## Surface loss under a built-in back-side drift field: limits and scaling

### Model and dimensionless groups

Light enters a p-type silicon layer through the back surface at $x=0$, and the depletion region that collects electrons begins at $x=d$. The results hold under these premises:

- Transport is steady, one-dimensional and at low injection, without volume recombination.
- The flux of excess electrons of density $n$ is $J=vn-Dn'$, where a prime denotes $\partial/\partial x$. The diffusion coefficient $D$ and the drift velocity $v$ are constant, with $v>0$ directed away from the surface.
- The surface has recombination velocity $S$, so $J(0)=-Sn(0)$. The depletion edge is a perfect sink, $n(d)=0$.
- Each absorbed photon creates one electron, with depth distribution $\alpha e^{-\alpha x}$ in a semi-infinite wafer. Electrons created beyond $d$ are all collected.

The field comes from an exponential acceptor profile $N_A(x)$. Take the acceptors fully ionised, the carriers non-degenerate and the layer neutral. Zero hole current then requires $E_x=(k_BT/q)(\ln N_A)'$, where $T$ is the temperature and $q$ the elementary charge. The Einstein relation gives

$$v=\frac{D}{d}\ln r,\qquad r=\frac{N_A(0)}{N_A(d)}.$$

The five quantities $d$, $D$, $v$, $S$ and $\alpha$ involve two dimensions, length and time. A collected fraction therefore depends on three groups,

$$\beta=\frac{vd}{D}=\ln r,\qquad \sigma=\frac{Sd}{D},\qquad a=\alpha d .$$

### Collection probability

Put a unit source at depth $x_0=\xi d$ inside the layer, and let $P$ be the fraction collected. The flux is $P$ beyond the source and $-(1-P)$ before it, so $n(0)=(1-P)/S$. Integrating $Je^{-vx/D}=-D\,(ne^{-vx/D})'$ across the layer gives

$$1-P=\sigma\left[Pf(\beta)-\int_0^\xi e^{-\beta t}\,dt\right],\qquad f(z)=\int_0^1e^{-zt}\,dt=\frac{1-e^{-z}}{z}.$$

Solving for $P$,

$$P(\xi)=\frac{1+\sigma\int_0^\xi e^{-\beta t}\,dt}{1+\sigma f(\beta)}.$$

An electron born at the surface is thus collected with probability

$$P_0=\frac{1}{1+(S/v)\left(1-e^{-vd/D}\right)}=\frac{u}{u+S},\qquad u=\frac{D}{d\,f(\beta)}. \tag{1}$$

Here $u$ is the escape velocity that competes with $S$.

The collected fraction of all photoelectrons is $\eta=\int_0^1ae^{-a\xi}P\,d\xi+e^{-a}$. Integration by parts with $P(1)=1$ gives

$$\eta=\frac{1+\sigma f(\beta+a)}{1+\sigma f(\beta)}. \tag{2}$$

The loss $L=1-\eta$ factorises:

$$L=(1-P_0)\,\chi,\qquad \chi=1-\frac{f(\beta+a)}{f(\beta)}=1-\langle e^{-a\xi}\rangle . \tag{3}$$

The brackets denote an average over $0\le\xi\le1$ with weight $e^{-\beta\xi}/f(\beta)$. Raising $\beta$ lowers both factors, because $f$ decreases and the weight shifts toward the surface.

### Weak, strong and reversed drift

For $|\beta|\ll1$, $f=1-\beta/2+O(\beta^2)$. Hence $u\simeq D/d+v/2$ and

$$P_0=\frac{1}{1+\sigma}\left[1+\frac{\sigma\beta}{2(1+\sigma)}+O(\beta^2)\right].$$

For $\beta\gg1$, expansion of (1) in $e^{-\beta}$ gives

$$P_0=\frac{1}{1+S/v}\left[1+\frac{S}{v+S}\,e^{-\beta}+O(e^{-2\beta})\right].$$

At given $v$, the thickness has dropped out of the leading term. The asymptotes $u=D/d$ and $u=v$ cross at $\beta=1$, where $u$ is 1.58 times either one.

Strong drift, $v\gg D/d$, is a different condition from small surface loss, $u\gg S$. If $\sigma\le1$, then $P_0\ge1/2$ without any field. If $\sigma>1$, reaching $P_0=1/2$ requires $\beta=\sigma(1-e^{-\beta})$, that is, $(\beta-\sigma)e^{\beta-\sigma}=-\sigma e^{-\sigma}$. The nonzero root is

$$\beta_{1/2}=\sigma+W_0(-\sigma e^{-\sigma}),$$

with $W_0$ the principal branch of the Lambert function. For large $\sigma$ this is $\sigma-\sigma e^{-\sigma}$ to leading correction, so the required doping ratio grows as $e^{\sigma}$.

A profile that rises with depth has $\beta<0$. For large $|\beta|$ at fixed $\sigma$, collection from the surface is exponentially suppressed:

$$P_0\simeq\frac{|\beta|}{\sigma}e^{-|\beta|}\left[1+\left(1-\frac{|\beta|}{\sigma}\right)e^{-|\beta|}\right].$$

### Slow and fast surfaces

The factor $\chi$ is independent of $S$, and $1-P_0=S/(S+u)$. Therefore

$$L\simeq\chi\,\frac{S}{u}\left(1-\frac{S}{u}\right)\quad(S\ll u),\qquad L\simeq\chi\left(1-\frac{u}{S}\right)\quad(S\gg u).$$

The loss passes from linear growth to saturation at $S=u$, where it equals $\chi/2$. Even a perfectly absorbing surface leaves the efficiency $\eta=1-\chi$, and this floor rises with $\beta$.

### Deep and shallow absorption

For $a\ll1$, expanding the average in (3) gives

$$\chi=a\langle\xi\rangle-\tfrac12a^2\langle\xi^2\rangle+O(a^3),\qquad \langle\xi\rangle=\frac1\beta-\frac1{e^\beta-1}.$$

To first order the loss equals that of a completely dead layer of thickness $(1-P_0)\langle\xi\rangle d$. The length $\langle\xi\rangle d$ is $(d/2)(1-\beta/6)$ for weak drift and tends to $D/v$ for strong drift.

For $a+\beta\gg1$, dropping $e^{-(a+\beta)}$ in (2) gives

$$\eta\simeq P_0\left(1+\frac{S}{v+\alpha D}\right).$$

The efficiency thus reduces to $P_0$ when $v+\alpha D\gg S$. The crossover between deep and shallow absorption lies at $a\langle\xi\rangle=1$, where the linear asymptote of $\chi$ reaches its limit of 1.

### Total loss under strong drift

The factor $\chi$ can be rearranged as

$$\chi=\frac{a}{a+\beta}\left[1-\frac{\beta f(a)}{e^\beta-1}\right].$$

Multiplying by $1-P_0$ and expanding in $e^{-\beta}$ yields

$$L\simeq L_\infty\left[1-\beta e^{-\beta}\left(f(a)+\frac{1}{\beta+\sigma}\right)\right],\qquad L_\infty=\frac{S}{S+v}\,\frac{\alpha D}{\alpha D+v}. \tag{4}$$

For $\beta>0$ each factor of $L$ is smaller than its counterpart in $L_\infty$, so $L_\infty$ is an upper bound.

There are two crossovers, $v=S$ and $v=\alpha D$. Well below both, $L_\infty$ is close to 1. Between them, if they are widely separated, it falls as $1/v$. Well above both,

$$L_\infty\simeq\frac{S\alpha D}{v^2}\left(1-\frac{S+\alpha D}{v}\right),\qquad \frac{S\alpha D}{v^2}=\frac{S\alpha d^2}{D(\ln r)^2}. \tag{5}$$

In this regime, halving the thickness has the same effect as squaring the doping ratio.

The two steps from the exact loss (3) to $L_\infty$ and on to the leading term of (5) are compared in the plot against $\beta$, at fixed $\sigma$ = 4 and $a$ = 2, the values for the boron layer treated below. The exact loss approaches $L_\infty$ from below and nearly coincides with it once $e^{-\beta}$ is small. The inverse-square law also needs $v$ well above both marked crossovers, and it still overestimates the loss at the largest $\beta$ shown.

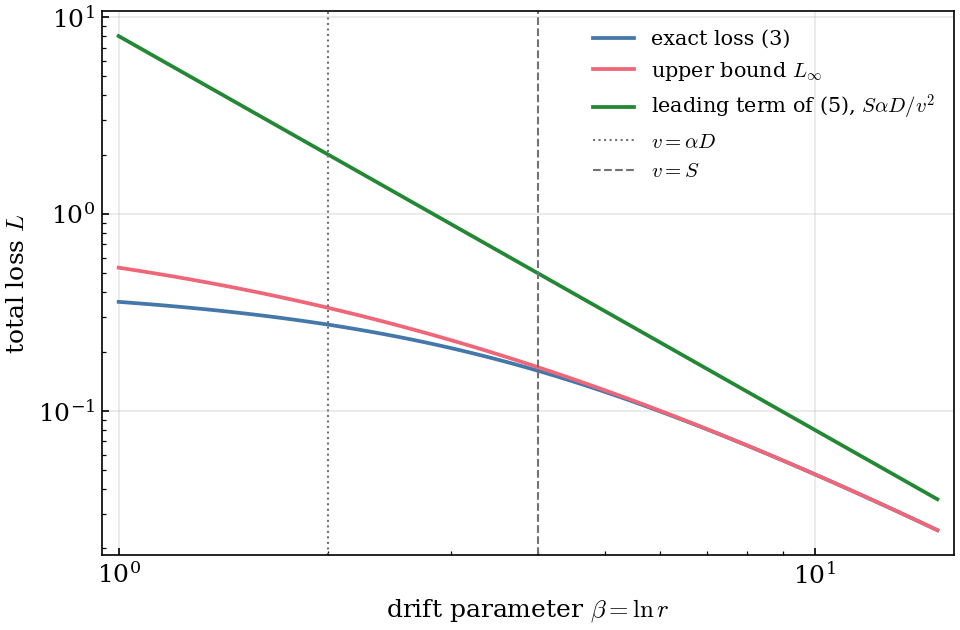

### Thin and thick layers

At fixed doping ratio $\beta$ is constant, while $\sigma$ and $a$ are proportional to $d$. Write $f$ for $f(\beta)$. The expansions for a slow surface and deep absorption combine to give, for a thin layer,

$$L\simeq\sigma af\langle\xi\rangle\left[1-\sigma f-\frac{a\langle\xi^2\rangle}{2\langle\xi\rangle}\right].$$

For a thick layer, expansion of (2) in $1/d$ gives

$$\eta\simeq\frac{1+\sigma/a}{\sigma f}\left[1-\frac{1}{\sigma f}-\frac{\sigma\beta}{a(a+\sigma)}\right].$$

The loss starts as $d^2$, and the efficiency ends as $1/d$. The two crossover thicknesses are $d_S=D/(Sf)$, where $S=u$, and $d_\alpha=1/(\alpha\langle\xi\rangle)$.

### A boron layer under violet light

Consider an implanted and laser-annealed boron layer 200 nm thick, at 300 K, under light of wavelength 400 nm. Represent it by the exponential profile with four assumed parameters: a doping ratio $r$ of 100, a diffusion coefficient of 5 cm²/s, a surface velocity of 10⁶ cm/s and an absorption length $1/\alpha$ of 100 nm. All the following numbers belong to this model.

The groups are $\beta$ = 4.61, $\sigma$ = 4 and $a$ = 2. The field has magnitude 5950 V/cm, and the drift speed is 1.15 × 10⁶ cm/s. The table varies the assumed ratio with the other parameters fixed.

| $r$ | $\beta$ | $P_0$ | $\eta$ | $L$ | $L_\infty$ |
|---|---|---|---|---|---|
| 1 | 0 | 0.200 | 0.546 | 0.454 | – |
| 10 | 2.30 | 0.390 | 0.748 | 0.252 | 0.295 |
| 100 | 4.61 | 0.538 | 0.863 | 0.137 | 0.141 |
| 1000 | 6.91 | 0.634 | 0.918 | 0.0820 | 0.0823 |

Half of the surface-born electrons are collected at $r$ = 50.4. At $r$ = 100 the field reduces the total loss by a factor of 3.31 relative to a flat profile. It also raises the efficiency floor for $S\to\infty$ from 0.432 to 0.703.

At this ratio the corrected form (4) gives $L$ = 0.1372, against 0.1372 from (2). The leading term of (5) gives 0.377, more than twice the true model loss, because $v/(\alpha D)$ is just 2.30 and $v/S$ just 1.15. The layer is therefore in the strong-drift regime but near the surface crossover, with $d_S$ = 233 nm and $d_\alpha$ = 483 nm.

Solving (2) for half the present loss gives two routes: raise the doping ratio to 2500 at fixed thickness, or thin the layer to 120 nm at fixed ratio.